\section*{Buckling threshold of a surface dimer}

\subsection*{Statement}

A surface dimer consists of two atoms, 1 and 2, each with one dangling orbital. The two orbitals are orthonormal and share two electrons. The tilt $\theta$ is the angle, in radians, between the dimer bond and the surface plane. For $\theta>0$ atom 1 is lowered and atom 2 is raised. The model gives the lowered atom the orbital energy $+\alpha\theta$ and the raised atom $-\alpha\theta$, measured from their common value in the flat dimer. The hopping amplitude $t$ does not depend on $\theta$, and the back bonds store the elastic energy $k\theta^2/2$. The constants $\alpha$, $t$ and $k$ are positive energies. The electrons are independent of each other, apart from the Pauli principle. In the basis (orbital 1, orbital 2) the one-electron Hamiltonian is
\begin{equation}
H(\theta)=\begin{pmatrix}\alpha\theta & -t\\ -t & -\alpha\theta\end{pmatrix}.
\label{eq:H}
\end{equation}

Define the dimensionless coupling
\begin{equation}
\lambda=\frac{2\alpha^2}{kt}.
\label{eq:lambda}
\end{equation}
For $\lambda\le 1$ the flat dimer is the ground state. For $\lambda>1$, that is, for
\begin{equation}
2\alpha^2>kt,
\label{eq:threshold}
\end{equation}
the flat dimer is unstable, and the ground state is one of two buckled dimers with tilts $\pm\theta_0$, where
\begin{equation}
\theta_0^2=\left(\frac{2\alpha}{k}\right)^2-\left(\frac{t}{\alpha}\right)^2 .
\label{eq:tilt}
\end{equation}
Buckling lowers the energy by
\begin{equation}
\Delta E=\frac{t(\lambda-1)^2}{\lambda}.
\label{eq:gain}
\end{equation}
The problems below prove these statements, extend them to a row of coupled dimers, and apply them to a model of Si(001).

\subsection*{Problem 1: Energy at fixed tilt}

Show that the lowest total energy at a given tilt is
\begin{equation}
E(\theta)=\frac{k\theta^2}{2}-2R(\theta),\qquad R(\theta)=\sqrt{t^2+\alpha^2\theta^2}.
\label{eq:E}
\end{equation}

\textbf{Solution.} Squaring the matrix in \eqref{eq:H} cancels the off-diagonal terms:
\begin{equation}
H^2=(t^2+\alpha^2\theta^2)\begin{pmatrix}1&0\\0&1\end{pmatrix}=R^2\begin{pmatrix}1&0\\0&1\end{pmatrix}.
\label{eq:square}
\end{equation}
Each eigenvalue of $H$ is therefore $+R$ or $-R$. The trace of $H$ is zero, so one eigenvalue has each sign. The Pauli principle lets two electrons of opposite spin occupy the lower state. Their energy is $-2R$, and adding the elastic energy gives \eqref{eq:E}.

\subsection*{Problem 2: Stability of the flat dimer}

Show that the curvature of the energy at $\theta=0$ is $k(1-\lambda)$, so that it changes sign at $2\alpha^2=kt$. Interpret the electronic part of the curvature by perturbation theory.

\textbf{Solution.} Write $R=t\sqrt{1+u^2}$ with $u=\alpha\theta/t$. The expansion $\sqrt{1+u^2}=1+u^2/2-u^4/8+O(u^6)$ turns \eqref{eq:E} into
\begin{equation}
E(\theta)=-2t+\frac12\left(k-\frac{2\alpha^2}{t}\right)\theta^2+\frac{\alpha^4}{4t^3}\,\theta^4+O(\theta^6).
\label{eq:expansion}
\end{equation}
The coefficient in parentheses is the curvature, and by \eqref{eq:lambda} it equals $k(1-\lambda)$. For $\lambda<1$ the flat dimer is a local minimum. For $\lambda>1$ it is a local maximum along $\theta$. At $\lambda=1$ the quadratic term vanishes and the positive quartic term keeps the flat dimer a local minimum.

The electronic term follows from the mixing of two states. In the flat dimer the bonding state $(1,1)/\sqrt2$ has energy $-t$ and the antibonding state $(1,-1)/\sqrt2$ has energy $+t$. The tilt adds the diagonal matrix with entries $\alpha\theta$ and $-\alpha\theta$. Its expectation value in the bonding state is zero, and its matrix element between the two states is $\alpha\theta$. Second-order perturbation theory lowers the energy of each electron by
\begin{equation}
\frac{(\alpha\theta)^2}{2t}.
\label{eq:pert}
\end{equation}
Two electrons gain $\alpha^2\theta^2/t$, while the back bonds cost $k\theta^2/2$. The gain exceeds the cost when $2\alpha^2>kt$, in agreement with \eqref{eq:threshold}.

\subsection*{Problem 3: Ground-state tilt and energy gain}

Show that the energy can be written as
\begin{equation}
E=-t\left(\lambda+\frac1\lambda\right)+\frac{(R-\lambda t)^2}{\lambda t},
\label{eq:complete}
\end{equation}
and derive from it the tilt \eqref{eq:tilt} and the energy gain \eqref{eq:gain}.

\textbf{Solution.} From the definition of $R$, $\theta^2=(R^2-t^2)/\alpha^2$. From \eqref{eq:lambda}, $k/(2\alpha^2)=1/(\lambda t)$. Hence
\begin{equation}
E=\frac{R^2-t^2}{\lambda t}-2R=\frac{R^2-2\lambda tR-t^2}{\lambda t}.
\label{eq:quadratic}
\end{equation}
Replacing $R^2-2\lambda tR$ by $(R-\lambda t)^2-\lambda^2t^2$ gives \eqref{eq:complete}.

As $\theta$ runs over all real values, $R$ runs over all values from $t$ upwards, and $R=t$ belongs to $\theta=0$. The minimum of the square in \eqref{eq:complete} over this range depends on $\lambda$.

If $\lambda\le1$, the point $R=\lambda t$ does not lie above the lower end of the range. The square then increases with $R$ for $R\ge t$, and the minimum is at $R=t$. The flat dimer is the global minimum.

If $\lambda>1$, the square vanishes at an allowed value,
\begin{equation}
R_0=\lambda t=\frac{2\alpha^2}{k}.
\label{eq:R0}
\end{equation}
The tilt follows from $\alpha^2\theta_0^2=R_0^2-t^2$. Division by $\alpha^2$ gives
\begin{equation}
\theta_0^2=\frac{4\alpha^2}{k^2}-\frac{t^2}{\alpha^2},
\label{eq:tiltproof}
\end{equation}
which is \eqref{eq:tilt}. Both signs of $\theta_0$ have the same energy because $E$ is even in $\theta$.

The flat dimer has $R=t$, so its energy exceeds the minimum by the value of the square term there, $(t-\lambda t)^2/(\lambda t)=t(\lambda-1)^2/\lambda$. This is \eqref{eq:gain}. On the path from $-\theta_0$ to $+\theta_0$ the energy is highest at $\theta=0$, since $R\le R_0$ along this path and the square grows as $R$ falls from $R_0$ to $t$. The gain $\Delta E$ is thus also the barrier between the two buckled states along the tilt coordinate.

In terms of $\lambda$ the tilt is
\begin{equation}
\theta_0^2=\frac{t^2}{\alpha^2}(\lambda-1)(\lambda+1).
\label{eq:onset}
\end{equation}
When $k$ is reduced through the threshold at fixed $t$ and $\alpha$, the tilt starts from zero as $\sqrt{\lambda-1}$ and the energy gain starts as $(\lambda-1)^2$.

\subsection*{Problem 4: Charge transfer and level splitting}

Let $n_1$ and $n_2$ be the numbers of electrons in the two orbitals. Show that in the buckled ground state with $\theta=+\theta_0$
\begin{equation}
n_2-n_1=2\sqrt{1-\frac1{\lambda^2}},
\label{eq:charge}
\end{equation}
that the splitting of the two one-electron levels is $4\alpha^2/k$, and that the curvature of the energy is $k(1-1/\lambda^2)$.

\textbf{Solution.} The matrix
\begin{equation}
P=\frac12\left[\begin{pmatrix}1&0\\0&1\end{pmatrix}-\frac{H}{R}\right]
\label{eq:projector}
\end{equation}
gives one on the eigenvector with eigenvalue $-R$ and zero on the other. It is the projector onto the occupied state. Each orbital holds twice the corresponding diagonal element of $P$:
\begin{equation}
n_1=1-\frac{\alpha\theta}{R},\qquad n_2=1+\frac{\alpha\theta}{R}.
\label{eq:occupations}
\end{equation}
The raised atom gains the charge that the lowered atom loses. At the minimum, $R_0=\lambda t$ and $\alpha\theta_0=t\sqrt{\lambda^2-1}$. Their ratio inserted into $n_2-n_1=2\alpha\theta/R$ gives \eqref{eq:charge}.

The derivative of \eqref{eq:E} is
\begin{equation}
\frac{dE}{d\theta}=k\theta-\frac{2\alpha^2\theta}{R}=k\theta-\alpha(n_2-n_1).
\label{eq:torque}
\end{equation}
Equilibrium is a balance of torques: the elastic torque $k\theta$ equals the electronic torque $\alpha(n_2-n_1)$. Since $n_2-n_1<2$ for $t>0$, the equilibrium tilt stays below $2\alpha/k$.

The level splitting is $2R_0=4\alpha^2/k$ by \eqref{eq:R0}. It does not contain $t$: at fixed $\alpha$ and $k$ a larger hopping reduces the tilt by the amount that keeps $R_0$ constant, as long as the dimer remains buckled.

A second derivative of \eqref{eq:E} gives
\begin{equation}
\frac{d^2E}{d\theta^2}=k-\frac{2\alpha^2t^2}{R^3}.
\label{eq:second}
\end{equation}
At $R_0=\lambda t$ the last term is $2\alpha^2/(\lambda^3t)=k/\lambda^2$, so the curvature is $k(1-1/\lambda^2)$. It is positive for $\lambda>1$ and vanishes at the threshold.

\subsection*{Problem 5: A row of coupled dimers}

An even number $N\ge4$ of dimers forms a row with spacing $a$ and periodic ends. Neighbours interact through the back bonds, so that
\begin{equation}
E_{\mathrm{row}}=\sum_{i=1}^{N}\left[E(\theta_i)+g\,\theta_i\theta_{i+1}\right],\qquad 0<2g<k .
\label{eq:row}
\end{equation}
Show that the row buckles when $2\alpha^2>(k-2g)t$, that the tilts then alternate in sign, and that their magnitude $\theta_{\mathrm a}$ obeys
\begin{equation}
\theta_{\mathrm a}^2=\left(\frac{2\alpha}{k-2g}\right)^2-\left(\frac t\alpha\right)^2 .
\label{eq:rowtilt}
\end{equation}
Find the half-order diffraction amplitude of the buckled row in kinematic scattering.

\textbf{Solution.} Each product of neighbouring tilts can be written as
\begin{equation}
g\,\theta_i\theta_{i+1}=\frac g2(\theta_i+\theta_{i+1})^2-\frac g2\left(\theta_i^2+\theta_{i+1}^2\right).
\label{eq:product}
\end{equation}
In the sum over the row every $\theta_i^2$ occurs twice, which gives
\begin{equation}
E_{\mathrm{row}}=\sum_{i=1}^{N}\left[\frac{k-2g}{2}\theta_i^2-2R(\theta_i)\right]+\frac g2\sum_{i=1}^{N}(\theta_i+\theta_{i+1})^2 .
\label{eq:rowsquare}
\end{equation}
The bracket is the energy of a single dimer with stiffness $k-2g$. By Problem 3 it has its minimum at $\theta_i=0$ if $2\alpha^2\le(k-2g)t$, and at $\theta_i=\pm\theta_{\mathrm a}$ otherwise. The last sum is non-negative and vanishes when $\theta_{i+1}=-\theta_i$ for every $i$. An alternating pattern satisfies this condition on an even ring and also minimises every bracket. It is therefore the ground state of the buckled row, and the period along the row is $2a$.

If all tilts are instead constrained to be equal, the interaction contributes $+g\theta^2$ per dimer, and the stiffness becomes $k+2g$. All three cases follow from the single-dimer formulas with an effective stiffness $\kappa$: $k$ for an isolated dimer, $k-2g$ for the alternating row and $k+2g$ for the uniform row.

For the diffraction amplitude, let the dimer midpoints lie on a straight line and let the bonds have length $d$. Every atom scatters with unit amplitude. Let $Q_x$ be the momentum transfer, divided by $\hbar$, in the surface plane perpendicular to the row, and $Q_z$ the component along the surface normal. Relative to its midpoint, a dimer has atom 2 at $(d\cos\theta/2,\,d\sin\theta/2)$ in the $(x,z)$ plane and atom 1 at the opposite point. Its amplitude is
\begin{equation}
f(\theta)=2\cos(A+B),\qquad A=\frac{Q_xd\cos\theta}{2},\quad B=\frac{Q_zd\sin\theta}{2}.
\label{eq:form}
\end{equation}
At the half-order position, where the component along the row is $\pi/a$, successive dimers contribute with alternating sign. Apart from an overall phase, the alternating row scatters with amplitude
\begin{equation}
F_{1/2}=\frac N2\left[f(\theta_{\mathrm a})-f(-\theta_{\mathrm a})\right]=-2N\sin A\,\sin B,
\label{eq:half}
\end{equation}
with $A$ and $B$ taken at $\theta_{\mathrm a}$. A flat row has $B=0$, and its half-order amplitude vanishes.

\subsection*{Problem 6: Application to Si(001) dimers}

A model of Si(001) dimers has the assumed parameters $t=$ 0.4 eV, $\alpha=$ 2 eV, $k=$ 12 eV and $g=$ 0.5 eV, and an assumed rigid bond length $d=$ 2.4 \AA. Decide whether the dimer buckles. Find the tilt, the height difference $d\sin\theta$ of its two atoms and the energy gain for an isolated dimer and for both rows. For an isolated dimer at a growth temperature of 800 K, compare the probability density of the flat geometry with that of a buckled one.

\textbf{Solution.} The threshold stiffness for an isolated dimer is $2\alpha^2/t=$ 20 eV. The assumed $k$ is smaller, so the flat dimer is unstable. The coupling is $\lambda=$ 1.67, and \eqref{eq:tilt} gives $\theta_0=$ 0.267 rad. At fixed $\alpha$ and $k$ the dimer would become flat if the hopping were raised to $2\alpha^2/k=$ 0.667 eV.

By \eqref{eq:charge} the raised atom holds 1.60 electrons more than the lowered one. The level splitting of the isolated buckled dimer is $4\alpha^2/k=$ 1.33 eV, compared with $2t=$ 0.800 eV in the flat dimer.

For the rows, $k$ is replaced by $\kappa$ in $\lambda$, in the tilt and in the energy gain. The results per dimer are:

\begin{center}
\begin{tabular}{lccccc}
\hline
Arrangement & $\kappa$ (eV) & $\lambda$ & Tilt (degrees) & $d\sin\theta$ (\AA) & $\Delta E$ (eV)\\
\hline
Uniform row & 13 & 1.54 & 13.4 & 0.556 & 0.0754\\
Isolated dimer & 12 & 1.67 & 15.3 & 0.632 & 0.107\\
Alternating row & 11 & 1.82 & 17.4 & 0.718 & 0.147\\
\hline
\end{tabular}
\end{center}

All three values of $\lambda$ exceed 1, so the dimers buckle in each arrangement. The alternating row has the largest tilt and the largest energy gain. Its ground state doubles the period along the dimer row, and \eqref{eq:half} gives the corresponding half-order amplitude.

How soft must the back bonds be for the dimers to buckle in each arrangement? The plot shows the magnitude of the equilibrium tilt against $k$, with $t=$ 0.4 eV, $\alpha=$ 2 eV and $g=$ 0.5 eV held fixed. As $k$ increases, the tilt falls continuously to zero, first in the uniform row at 19 eV, then in the isolated dimer at 20 eV, and last in the alternating row at 21 eV.

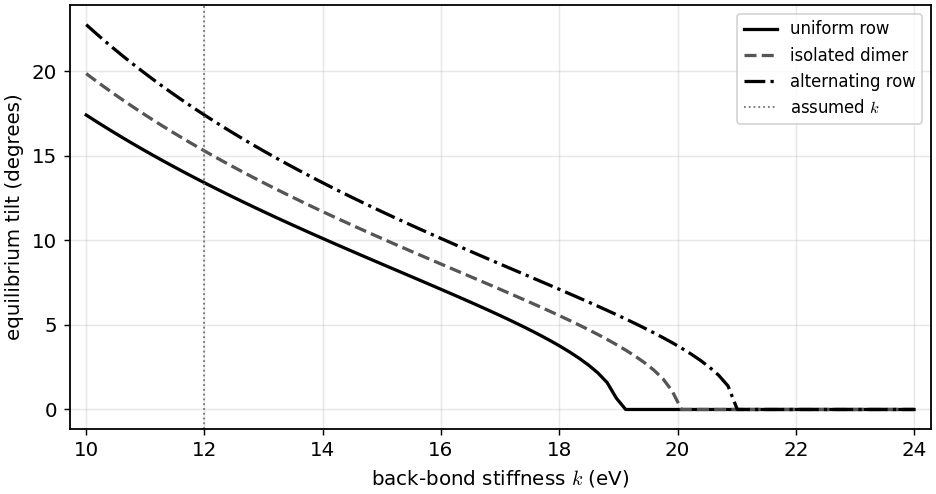

For the thermal comparison, let the tilt be a classical coordinate with a constant moment of inertia, and let the electrons stay in their ground state at each tilt. The momentum factor then cancels from the ratio of probability densities in $\theta$, which becomes
\begin{equation}
\frac{p(0)}{p(\theta_0)}=\exp\left(-\frac{\Delta E}{k_{\mathrm B}T}\right).
\label{eq:boltzmann}
\end{equation}
With the energy gain of the isolated dimer, the ratio at 800 K is 0.213. The density is thus higher at each buckled geometry than at the flat one, while the thermal mean of $\theta$ is zero because $E(\theta)$ is even.